Correlation energy of the dense electron gas: kinetic part, potential part, chemical potential and concavity

The correlation energy per electron, ε_c, is the difference between the ground-state energy of an electron gas and the energy of the same gas held in a filled Fermi sphere. It has a kinetic part t_c and a potential part u_c, and it shifts the chemical potential (the Fermi level) by an amount μ_c. All three follow from ε_c and its first derivative with respect to density. For t_c and u_c the reason is that, after a change of the length and energy scales, the density enters the Hamiltonian as a single coefficient in front of the Coulomb repulsion.

1. Premises and units

Premise 1 (jellium). N nonrelativistic electrons of mass m move in a cube of volume Ω with periodic boundary conditions. A uniform positive background keeps the cube neutral. The charges interact by Coulomb's law in a medium of constant relative permittivity K. In vacuum, m is the free-electron mass m_e and K = 1. In a model n-type semiconductor with one isotropic, parabolic conduction valley, m is the effective mass, K is the relative permittivity of the host, and the background is the donor charge spread out uniformly.

Premise 2 (ground state). The temperature is zero and the gas is spin-unpolarized. The ground state is the state of lowest energy among the antisymmetric states of total spin zero. N is chosen so that the lowest plane-wave levels form closed shells.

Premise 3 (large system). The limit N → ∞ is taken at fixed density n = N/Ω. The kinetic and potential energies per electron have limits, and their sum is a differentiable function of the density in the range considered.

A fourth premise, the high-density expansion of ε_c, enters in Section 8. Sections 2 to 7 do not use it.

Lengths are measured in the effective Bohr radius a* and energies in the effective hartree E*:

a* = K (m_e/m) a₀,   E* = (m/m_e) E_h/K².   (1)

Here a₀ is the Bohr radius and E_h is the hartree. With this choice, both ħ²/(m a*²) and the Coulomb energy of two electrons a distance a* apart equal E*, so m and K drop out of the equations. The density is expressed by the dimensionless radius r_s of a sphere that holds one electron on average:

1/n = (4π/3) r_s³.   (2)

High density means small r_s. A prime on a function denotes its derivative with respect to r_s.

The Hamiltonian is H = T + V, with

T = −(1/2) Σ_j ∇_j²,
V = (1/2) Σ_(j≠l) (1/Ω) Σ_(q≠0) (4π/q²) exp[i q·(r_j − r_l)].   (3)

The vectors r_j are the electron positions, and q runs over the wave vectors allowed by the cube. The term q = 0 is absent because the background cancels it. Energies are thus counted from the bottom of the noninteracting band, with the mean electrostatic potential set to zero. The ground-state expectation values per electron are written

t = ⟨T⟩/N,   u = ⟨V⟩/N,   ε = t + u.

2. The density as a coupling constant

Introduce scaled positions x_j by r_j = r_s x_j. By (2), the cube has volume Ω/r_s³ = 4πN/3 in these coordinates, whatever the value of r_s. At fixed N, gases of all densities therefore share one set of admissible wavefunctions of the x_j.

Each Laplacian in T acquires a factor 1/r_s². In V, the wave vectors scale as 1/r_s, so the phases in the exponentials are unchanged. The factor 1/Ω contributes 1/r_s³ and the factor 1/q² contributes r_s², which leaves 1/r_s. Hence

H = T₁/r_s² + V₁/r_s,   or   r_s² H = T₁ + r_s V₁,   (4)

where T₁ and V₁ are the operators at r_s = 1 and do not depend on the density.

In the second form of (4), r_s is the strength of the repulsion relative to a fixed kinetic operator. Multiplication by the positive number r_s² changes neither the eigenstates nor their order. The lowest eigenvalue of T₁ + r_s V₁, divided by N, is therefore

w(r_s) = r_s² ε(r_s),   (5)

and its ground state has

⟨T₁⟩/N = r_s² t,   ⟨V₁⟩/N = r_s u.   (6)

3. The reference state and the definition of correlation

Let Φ be the Slater determinant in which each plane wave with wave number below the Fermi wave number k_F is occupied by both spins. It has total spin zero, and it is the ground state of T. Counting its states gives n = k_F³/(3π²), so that by (2)

k_F = γ/r_s,   γ = (9π/4)^(1/3).

The mean of k² over a filled sphere is (3/5)k_F². The kinetic energy per electron in Φ is half of this:

t₀ = (3/10) k_F² = c₀/r_s²,   c₀ = 3γ²/10.   (7)

The expectation value of V in a determinant consists of a direct term and an exchange term. The direct term vanishes, because the density of Φ is uniform and V contains no term with q = 0. The exchange term couples occupied plane waves k and p of equal spin. The two spin directions cancel the factor 1/2 in (3). Replacing each sum over wave vectors by Ω/(2π)³ times an integral over the Fermi sphere gives the exchange energy per electron,

ε_x = −[1/(n (2π)⁶)] ∫∫ d³k d³p 4π/|k − p|².

At fixed q = k − p, the remaining integral is the volume shared by two spheres of radius k_F whose centers are a distance q apart. Write q = 2k_F z, with z between 0 and 1. The shared volume consists of two spherical caps and equals (4π/3)k_F³(1 − 3z/2 + z³/2). The volume element 4πq² dq cancels the factor 1/q², and collecting the constants gives

ε_x = −(2k_F/π) ∫₀¹ (1 − 3z/2 + z³/2) dz.

The integral equals 3/8, so

ε_x = −3k_F/(4π) = −c₁/r_s,   c₁ = 3γ/(4π).   (8)

By convention, the correlation quantities are measured from the values in Φ:

t_c = t − t₀,   u_c = u − ε_x,   ε_c = ε − t₀ − ε_x = t_c + u_c.   (9)

Define the scaled correlation energy W(r_s) = r_s² ε_c(r_s). Multiplying the definition of ε_c by r_s² and using (5), (7) and (8) gives

w(r_s) = c₀ − c₁ r_s + W(r_s).   (10)

The functions w and W thus differ by a straight line.

4. The variational inequality

The variational principle states that the expectation value of a Hamiltonian in any normalized admissible state is at least its ground-state energy. Take the ground state that belongs to r_s and use it as a trial state at another coupling s > 0. This is allowed because the admissible states are the same at both couplings. By (6), its expectation value of T₁ + s V₁ per electron is r_s² t + s r_s u, with t and u evaluated at r_s. Hence

w(s) ≤ r_s² t + s r_s u.

Since w(r_s) = r_s² t + r_s² u, this can be written

w(s) ≤ w(r_s) + (s − r_s) r_s u(r_s).

The inequality holds for each N, and by Premise 3 it holds in the limit. Now substitute (10) on both sides. The constant c₀ cancels, and moving the terms in c₁ to the right changes the slope from r_s u to r_s u + c₁. By (8) and (9), this slope is r_s(u − ε_x) = r_s u_c. Therefore

W(s) ≤ W(r_s) + (s − r_s) r_s u_c(r_s).   (11)

In words, the graph of W lies on or below a straight line that meets it at r_s and has the slope r_s u_c. Both the derivative formulas and the concavity follow from this statement.

5. The potential and kinetic parts

Subtract W(r_s) from (11) and divide by s − r_s. For s > r_s the difference quotient of W is at most r_s u_c. For s < r_s the division reverses the inequality, and the quotient is at least r_s u_c. Choosing s = r_s ± h r_s with 0 < h < 1 gives

[W(r_s + h r_s) − W(r_s)]/(h r_s) ≤ r_s u_c ≤ [W(r_s) − W(r_s − h r_s)]/(h r_s).   (12)

By Premise 3, both quotients tend to W′(r_s) as h → 0. It follows that W′ = r_s u_c, which is the Hellmann–Feynman theorem for the coupling r_s. Written in terms of ε_c, it reads

u_c = (1/r_s) d(r_s² ε_c)/dr_s = 2ε_c + r_s ε_c′.   (13)

The kinetic part is what remains of ε_c. From (9), t_c = ε_c − u_c, so

t_c = −ε_c − r_s ε_c′ = −d(r_s ε_c)/dr_s.   (14)

These two operations sort an energy by its scaling with length. Applied to a term proportional to 1/r_s², such as t₀, formula (14) returns the whole term and (13) returns zero. Applied to a term proportional to 1/r_s, such as ε_x, formula (13) returns the whole term and (14) returns zero.

6. Signs and concavity

Use Φ as a trial state for H. Its energy per electron is t₀ + ε_x, so the variational principle gives ε ≤ t₀ + ε_x, that is, ε_c ≤ 0.

Next use the interacting ground state as a trial state for T. Since Φ is the ground state of T, this gives t ≥ t₀, that is, t_c ≥ 0. Then u_c = ε_c − t_c cannot exceed ε_c. Together,

u_c ≤ ε_c ≤ 0 ≤ t_c.   (15)

Correlation costs kinetic energy, and it lowers the potential energy by at least as much as it costs.

A function is concave if each of its chords lies on or below its graph. Take two couplings s₁ and s₂ and a weight θ between 0 and 1, and set r_s = θ s₁ + (1 − θ) s₂. Write (11) for s = s₁ and multiply it by θ. Write it for s = s₂ and multiply it by 1 − θ. When the two are added, the slope terms cancel, because θ(s₁ − r_s) + (1 − θ)(s₂ − r_s) = 0. What remains is

θ W(s₁) + (1 − θ) W(s₂) ≤ W(θ s₁ + (1 − θ) s₂).   (16)

Thus r_s² ε_c is a concave function of r_s. Wherever its second derivative exists,

W″ = d²(r_s² ε_c)/dr_s² ≤ 0.   (17)

Concavity governs how the two parts change with density. From W′ = r_s u_c and (9), we have r_s² t_c = W − r_s W′. Differentiating both relations gives

d(r_s u_c)/dr_s = W″ ≤ 0,   d(r_s² t_c)/dr_s = −r_s W″ ≥ 0.

By (7) and (8), t_c/t₀ = r_s² t_c/c₀ and u_c/ε_x = −r_s u_c/c₁. On an interval where W″ exists, neither of these ratios can decrease as the gas is diluted.

7. The chemical potential

The chemical potential μ is the derivative of the total energy with respect to the electron number at fixed volume, with the background adjusted to keep the system neutral. The total energy is Ω n ε and the number is Ω n, so

μ = d(nε)/dn = ε + n dε/dn.

By (2), r_s is proportional to n^(−1/3). Hence n dr_s/dn = −r_s/3, and the chain rule gives

μ = ε − (r_s/3) ε′.

This operation is linear, so it acts separately on the three terms of ε = t₀ + ε_x + ε_c. The result is μ = μ₀ + μ_x + μ_c, with

μ₀ = (5/3) t₀ = k_F²/2,   μ_x = (4/3) ε_x = −k_F/π,   (18)

μ_c = ε_c − (r_s/3) ε_c′.   (19)

Equation (13) gives r_s ε_c′ = u_c − 2ε_c. Inserting this into (19) removes the derivative:

μ_c = (5ε_c − u_c)/3 = (5t_c + 4u_c)/3.   (20)

The kinetic part enters with the weight 5/3 and the potential part with the weight 4/3, as in (18).

8. The high-density series

Premise 4 (Gell-Mann–Brueckner expansion). For the unpolarized gas in the limit N → ∞, the correlation energy at small r_s is

ε_c = A ln r_s + B + ρ(r_s),   (21)

where the remainder ρ is O(r_s |ln r_s|). The notation O(f) means bounded in magnitude by a constant times f as r_s → 0. The values of the coefficients are part of this premise. In units of E*,

A = (1 − ln 2)/π²,   B = B_ring + B_2x.

B_ring is the constant term from the sum of the ring diagrams, which describe the screening of the repulsion. B_2x is the second-order exchange energy. With R(y) = 1 − y arctan(1/y), and with ζ the Riemann zeta function, they are

B_ring = −A [ln(πγ) + 1/2] + (3/π³) ∫₀^∞ R² ln R dy + 1/4 − (11 + 4 ln 2)/(6π²),

B_2x = (ln 2)/6 − 3ζ(3)/(4π²).

Evaluation gives A = 0.03109, B_ring = -0.07110 and B_2x = 0.02418, so that B = -0.04692.

First keep the two leading terms of (21). For them, r_s ε_c′ = A. Substituting into (14), (13) and (19) in turn gives

t_c = −(A ln r_s + B) − A = −A ln r_s − A − B,   (22)

u_c = 2(A ln r_s + B) + A = A(2 ln r_s + 1) + 2B,   (23)

μ_c = A ln r_s + B − A/3.   (24)

The sum of (22) and (23) is A ln r_s + B, as (9) requires.

It remains to show that the remainder does not alter these terms. Premise 4 bounds ρ but says nothing about its derivative, and the two-sided bound (12) supplies the missing control. Write W = W₂ + r_s² ρ, where the two-term part and its derivatives are

W₂ = r_s² (A ln r_s + B),
W₂′ = r_s [A(2 ln r_s + 1) + 2B],
W₂″ = A(2 ln r_s + 3) + 2B.   (25)

Take h ≤ 1/2 and consider either difference quotient in (12). By Taylor's theorem, the quotient of W₂ differs from W₂′(r_s) by at most h r_s/2 times the largest value of |W₂″| on the interval. By (25), this difference is O(h r_s |ln r_s|). The remainder part of W is O(r_s³ |ln r_s|) at both ends of the interval, so after division by h r_s it contributes O(r_s² |ln r_s|/h).

Now choose h = √r_s, which is allowed for r_s ≤ 1/4. Both contributions become O(r_s^(3/2) |ln r_s|). The upper and the lower bound in (12) then agree with W₂′ to this order, and so does r_s u_c, which lies between them. Dividing by r_s gives

u_c = A(2 ln r_s + 1) + 2B + O(√r_s |ln r_s|).

The last term tends to zero as r_s → 0. Since t_c = ε_c − u_c and μ_c = (5ε_c − u_c)/3, the same bound holds for the errors of (22) and (24). Equations (22) to (24) therefore give the logarithmic and constant terms of t_c, u_c and μ_c under Premises 1 to 4.

As r_s → 0 the logarithm outgrows the constants, so t_c/ε_c → −1 and u_c/ε_c → 2. In this limit the gas pays one unit of kinetic energy for every two units of potential energy that it saves. The difference μ_c − ε_c tends to the constant −A/3.

9. Where the two-term form obeys the inequalities

From here on the remainder is dropped, and ε_c, t_c, u_c and μ_c stand for their two-term forms. The ground state obeys (15) and (17), so we can use these inequalities to test the truncation. With the abbreviation λ = ln r_s + B/A,

ε_c = A λ,   u_c = A(2λ + 1),   t_c = −A(λ + 1),   W₂″ = A(2λ + 3).

Because A is positive, each inequality sets an upper limit on λ and hence on r_s:

ε_c ≤ 0 requires r_s ≤ exp(−B/A) = 4.52.
u_c ≤ 0 requires r_s ≤ exp(−B/A − 1/2) = 2.74.
t_c ≥ 0 requires r_s ≤ exp(−B/A − 1) = 1.66.
W₂″ ≤ 0 requires r_s ≤ exp(−B/A − 3/2) = 1.01.

The condition u_c ≤ ε_c is the same as t_c ≥ 0. Concavity is the strictest of the four. Above r_s = 1.01 the function W₂ is strictly convex, so the two-term form cannot equal the correlation energy on any interval there, even where its sign is correct. Below that value it meets all four necessary conditions.

Each of the four limits on r_s is a zero of one two-term form, as the figure shows by plotting ε_c, t_c, u_c and W₂″ in units of E* on a logarithmic r_s axis, where they are straight lines. To the left of the vertical line at r_s = 1.01, t_c is positive and the other three are negative, as (15) and (17) require. As the gas is diluted, W₂″ changes sign first, followed by t_c at r_s = 1.66, u_c at 2.74 and ε_c at 4.52.

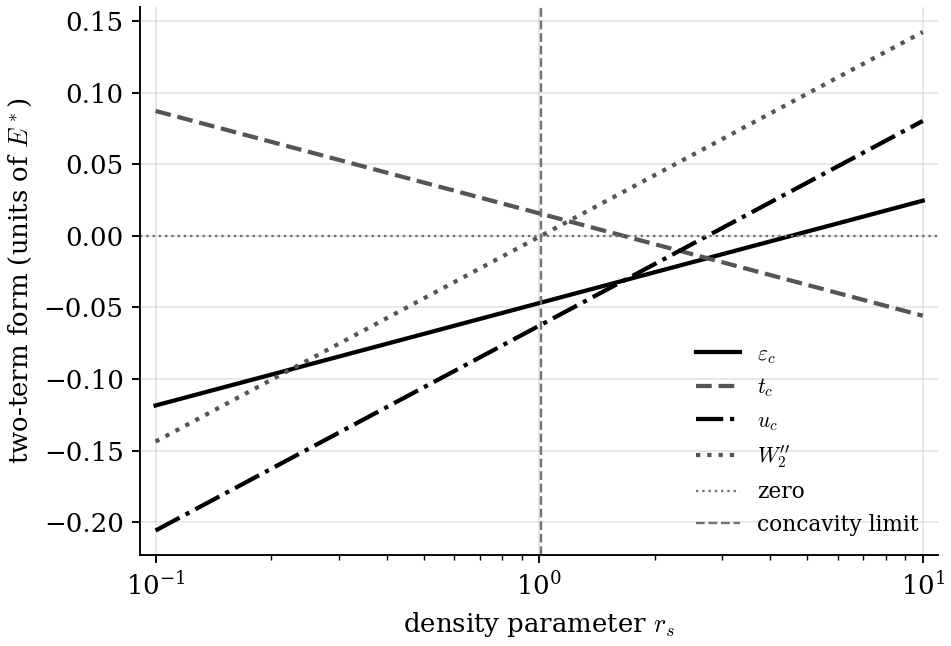

10. Numerical illustration: jellium at r_s = 0.5

Take jellium at r_s = 0.5, realized as the conduction electrons of the model semiconductor of Premise 1. Assume an effective mass m = 0.07 m_e and a relative permittivity K = 13. Values in units of E* hold for any m and K. Values in nm, cm⁻³ and meV belong to this assumed model.

Equation (1) gives a* = 9.83 nm and E* = 11.27 meV. With the length unit restored, (2) gives the electron density

n = 3/[4π(r_s a*)³] = 2.01 × 10¹⁸ cm⁻³.

By (7) and (8), the reference state has

t₀ = 4.420 E* = 49.82 meV,
ε_x = -0.9163 E* = -10.33 meV.

With ln r_s = −0.6931, the two-term forms (21) to (24) give

ε_c = -0.0685 E* = -0.772 meV,
t_c = 0.0374 E* = 0.421 meV,
u_c = -0.1059 E* = -1.193 meV,
μ_c = -0.0788 E* = -0.889 meV.

These values are ordered as (15) requires. The curvature from (25) is W₂″ = -0.0437 E*, which is negative, as (17) requires. The kinetic cost t_c takes back 35.3 percent of the potential energy saved by correlation.

For the Fermi level, (18) gives the noninteracting value μ₀ = 83.03 meV and the exchange shift μ_x = -13.77 meV. The correlation shift μ_c is 6.45 percent of the exchange shift, and it lies below ε_c by (A/3)E* = 0.117 meV. Adding the three contributions places the Fermi level of the model at

μ = μ₀ + μ_x + μ_c = 68.37 meV

above the bottom of the noninteracting band.